# One oxide trap on a narrow silicon fin

**Student:** A single trap in the gate oxide makes the drain current switch between two levels. I say the trap depth follows from one slope. A trap at depth $x_t$ sees the fraction $x_t/t_{ox}$ of the gate voltage, so the slope of $\ln(\tau_c/\tau_e)$ against $V_G$ gives $x_t/t_{ox}$ directly. The silicon plays no part.

**Lecturer:** The fraction $x_t/t_{ox}$ applies to the voltage across the oxide. The trap also rides on the surface potential, and that belongs to the silicon. Let us fix conventions first.

- The device is an n-channel transistor with grounded source and a drain voltage so small that the channel has one Fermi level $E_F$.
- The depth $x_t$ runs from the silicon–oxide interface towards the gate, and $q>0$ is the elementary charge.
- The trap is neutral when empty and holds charge $-q$ when filled. It exchanges electrons with the channel alone.
- $\tau_c$ is the mean time the trap stays empty before capture, and $\tau_e$ is the mean time it stays filled before emission.

The trap is empty for a fraction $\tau_c/(\tau_c+\tau_e)$ of the time. In equilibrium with the channel, the ratio of empty to filled probability is a Boltzmann factor:

$$\frac{\tau_c}{\tau_e}=g\,e^{(E_T-E_F)/kT}.$$

Here $g$ is the degeneracy of the empty state divided by that of the filled state.

**Student:** And $E_T$ moves with the potential at the trap. That was my argument.

**Lecturer:** Then write that potential out. With the trap empty and no other oxide charge, the oxide field is uniform, and the oxide drop is $V_G-V_{FB}-\psi_s$. The potential at the trap is

$$\psi_s+\frac{x_t}{t_{ox}}\,(V_G-V_{FB}-\psi_s).$$

The level falls by $q$ times this potential. With $\psi'=d\psi_s/dV_G$ and a bias-independent $g$, to first order in the trapped charge,

$$\frac{d\ln(\tau_c/\tau_e)}{dV_G}=-\frac{q}{kT}\,s,\qquad s=\psi'+\frac{x_t}{t_{ox}}(1-\psi').$$

Your version is the case $\psi'=0$.

**Student:** Which is the case I want. The channel is full of electrons, so its potential is pinned, and $\psi'$ vanishes.

**Lecturer:** Pinned where? Take the smallest model that lets us ask. A fin of width $w$ has a gate on each of its two sidewalls, both at $V_G$, and its top is ungated. Each sidewall has height $H$ and length $L$. Put all channel electrons in one sheet at the mid-plane of the undoped fin, and let that sheet be pinned: its potential stays fixed relative to $E_F$. Fields are one-dimensional, and a trapped electron is smeared uniformly over its sidewall.

Let $V_0$ be the gate voltage at which the sheet is empty and all fields vanish, and let $V=V_G-V_0>0$. Between sheet and interface lies half a fin of silicon. It has the same capacitance per area as an oxide layer of thickness

$$d=\frac{\varepsilon_{ox}}{\varepsilon_{Si}}\,\frac{w}{2}.$$

So each side is a capacitor of total oxide-equivalent thickness $t_{ox}+d$. The interface lies at distance $d$ from the sheet, and the trap plane at distance $x_t+d$. Reading off the linear potential gives

$$\psi'=\frac{d}{t_{ox}+d},\qquad s=\frac{x_t+d}{t_{ox}+d}.$$

**Student:** So I pinned the sheet, and the surface still moves.

**Lecturer:** Yes, because a field crosses the half-fin between them. Insert this $\psi'$ into the general expression:

$$\frac{d}{t_{ox}+d}+\frac{x_t}{t_{ox}}\,\frac{t_{ox}}{t_{ox}+d}=\frac{x_t+d}{t_{ox}+d}.$$

The model and the general statement agree.

**Student:** I object to the bookkeeping. You used the potential with the trap empty. Once the electron sits there, it changes the potential it sits in. Which potential sets $E_T$?

**Lecturer:** Neither the one before nor the one after. What enters the Boltzmann factor is the change in free energy at fixed gate voltage, including the work of the gate supply. The model gives it in closed form. Let $C_a=\varepsilon_{ox}HL/(t_{ox}-x_t)$ connect the gate to the trap plane and $C_b=\varepsilon_{ox}HL/(x_t+d)$ connect the trap plane to the sheet. With $n=0$ or $1$ trapped electrons, and potentials counted from the sheet, the trap plane is at

$$\varphi_n=\frac{C_aV-nq}{C_a+C_b}.$$

The electrostatic free energy is stored energy minus supply work:

$$F_n=\tfrac12C_a(V-\varphi_n)^2+\tfrac12C_b\varphi_n^2-VC_a(V-\varphi_n).$$

The sheet is at zero on this scale, so taking the electron from it adds no electrostatic term. The opposite sidewall is screened by the pinned sheet and cancels in the difference. Subtracting,

$$F_1-F_0=-q\,s\,V+\frac{q^2}{2(C_a+C_b)}.$$

**Student:** So there is an extra term, and your slope is spoiled.

**Lecturer:** Differentiate it with respect to $V$.

**Student:** The capacitances contain no $V$. The term shifts the level and leaves the slope alone.

**Lecturer:** So within this model the slope formula holds to all orders in the trapped charge. We define $E_T-E_F=E_0+F_1-F_0$, where $E_0$ is a constant, and $\ln(\tau_c/\tau_e)$ is a straight line in $V_G$. Two gate voltages then fix $s$.

**Student:** Now the current step. Why should it depend on depth? One electron is trapped, so one electron is missing from the channel.

**Lecturer:** Gauss's law gives the gate a share. The trapped electron is screened partly by charge on the gate and partly by charge in the sheet. For two plates at fixed voltage, the sheet's share is the distance from trap to gate divided by the total distance:

$$\frac{t_{ox}-x_t}{t_{ox}+d}=1-s.$$

The channel therefore loses $1-s$ electrons on average, and the gate charge supplies the rest.

**Student:** The same $s$ as in the time constants?

**Lecturer:** The same. The fraction of the gate voltage that reaches the trap and the fraction of the trap charge imaged in the channel add up to one here. For the current, take constant mobility $\mu$ and the small drain voltage $V_D$, so that $I_D=\mu V_DQ/L^2$, with $Q$ the magnitude of the sheet charge. Both sidewalls contribute:

$$Q=2HL\,\frac{\varepsilon_{ox}}{t_{ox}+d}\,V.$$

If capture leaves $\mu$ unchanged, the relative drop in current is

$$\frac{\delta I}{I_D}=\frac{q(1-s)}{Q}=\frac{1}{V}\,\frac{q}{2HL\,C_{ox}}\left(1-\frac{x_t}{t_{ox}}\right),\qquad C_{ox}=\frac{\varepsilon_{ox}}{t_{ox}}.$$

The thickness $d$ has cancelled. Since $I_D\propto V$, the factor $1/V$ is $g_m/I_D$, with $g_m=dI_D/dV_G$.

**Student:** How does that compare with a derivation that does not assume your sheet?

**Lecturer:** Ask how far the gate on the trap's sidewall must be raised to restore the potential everywhere below the trap plane. The extra field between gate and trap plane must end on the trapped charge, so

$$\delta V=\int_{x_t}^{t_{ox}}\frac{q}{HL\,\varepsilon_{ox}}\,dz=\frac{q}{HL\,C_{ox}}\left(1-\frac{x_t}{t_{ox}}\right).$$

Capture thus acts on the channel like lowering that one gate by $\delta V$.

**Student:** Then the width in the formula should be $H$. The trap sits on one sidewall.

**Lecturer:** But $g_m$ is measured with both gates moving. By mirror symmetry, one gate alone has transconductance $g_m/2$. To first order in $\delta V$, the drop is $g_m\,\delta V/2$. With the full gated width $W=2H$,

$$\frac{\delta I}{I_D}=\frac{g_m}{I_D}\,\frac{q}{WLC_{ox}}\left(1-\frac{x_t}{t_{ox}}\right).$$

Using $W=H$ together with the full $g_m$ would double the answer. In the sheet model the current is linear in $V$, so the first-order result has no correction there as long as the sheet stays pinned and occupied.

**Student:** Put numbers in. I want to see whether $\psi'$ matters.

**Lecturer:** Take a model silicon fin with $w=$ 7 nm, $H=$ 30 nm, $L=$ 30 nm and $t_{ox}=$ 2 nm, at 300 K. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). For the model oxide we assume a relative permittivity of 3.9, and for the onset we assume $V_0=$ 0.45 V. The exercise supplies these readings:

| $V_G$ (V) | $\tau_c$ (s) | $\tau_e$ (s) |
|---|---|---|
| 0.70 | 4.2 | 1.5 |
| 0.80 | 0.88 | 2.4 |

**Student:** The half-fin counts as $d=$ 1.17 nm of oxide, so $\psi'=$ 0.368. From the two ratios,

$$s=\frac{kT}{q}\,\frac{\ln(\tau_c/\tau_e)_1-\ln(\tau_c/\tau_e)_2}{V_{G2}-V_{G1}},$$

which comes to 0.526. My original rule would put the trap at $s\,t_{ox}=$ 1.05 nm.

**Lecturer:** Now solve for the depth with the surface potential included:

$$\frac{x_t}{t_{ox}}=\frac{s-\psi'}{1-\psi'},\qquad x_t=s(t_{ox}+d)-d.$$

**Student:** That gives $x_t/t_{ox}=$ 0.249 and $x_t=$ 0.498 nm. My rule more than doubled the depth.

**Lecturer:** And you can show the sign of that error without numbers. Since $s-x_t/t_{ox}=\psi'(1-x_t/t_{ox})$, dropping a positive $\psi'$ places any trap inside the oxide too deep.

The trap depth $x_t$ is varied from the interface to the gate, with $t_{ox}=$ 2 nm and $d=$ 1.17 nm held fixed, and $s$ is plotted for the pinned-sheet fin and for your rule. The horizontal line at the measured $s=$ 0.526 crosses the fin's line at 0.498 nm and yours at 1.05 nm. The two sloping lines are furthest apart at the interface and meet at the gate.

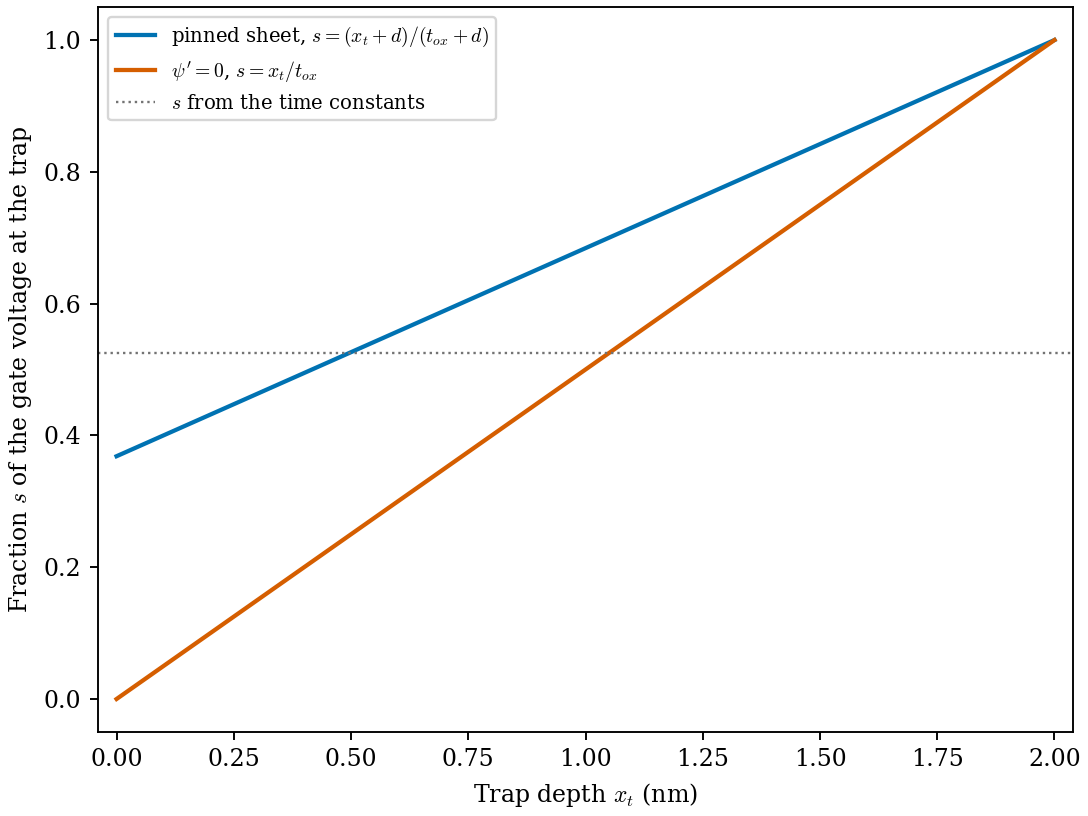

**Student:** What about the charging term I worried about?

**Lecturer:** At this depth it is 2.04 meV, the same at both gate voltages, so it drops out of the difference of logarithms.

**Student:** Then the amplitude, halfway between the two readings. There $V=$ 0.300 V, so $g_m/I_D=$ 3.33 per volt. The factor $q(1-x_t/t_{ox})/(WLC_{ox})$ is 3.87 mV. The general formula gives a current drop of 1.29 %.

**Lecturer:** Check it by counting electrons in the model.

**Student:** The sheet holds 36.8 electrons on average, and capture removes $1-s=$ 0.474 of an electron. The quotient is 1.29 %. The two routes agree.

**Lecturer:** Then state what you may conclude, and from which premises.

**Student:** The time constants give $s$. Together with $\psi'$, that gives the depth, and the depth with $g_m/I_D$ gives the amplitude. I need equilibrium between trap and channel, a uniform channel, no other oxide charge, and unchanged mobility on capture. The general formulas are first order in the trapped charge. In the pinned-sheet fin they hold without that restriction, because every charge there is linear in voltage.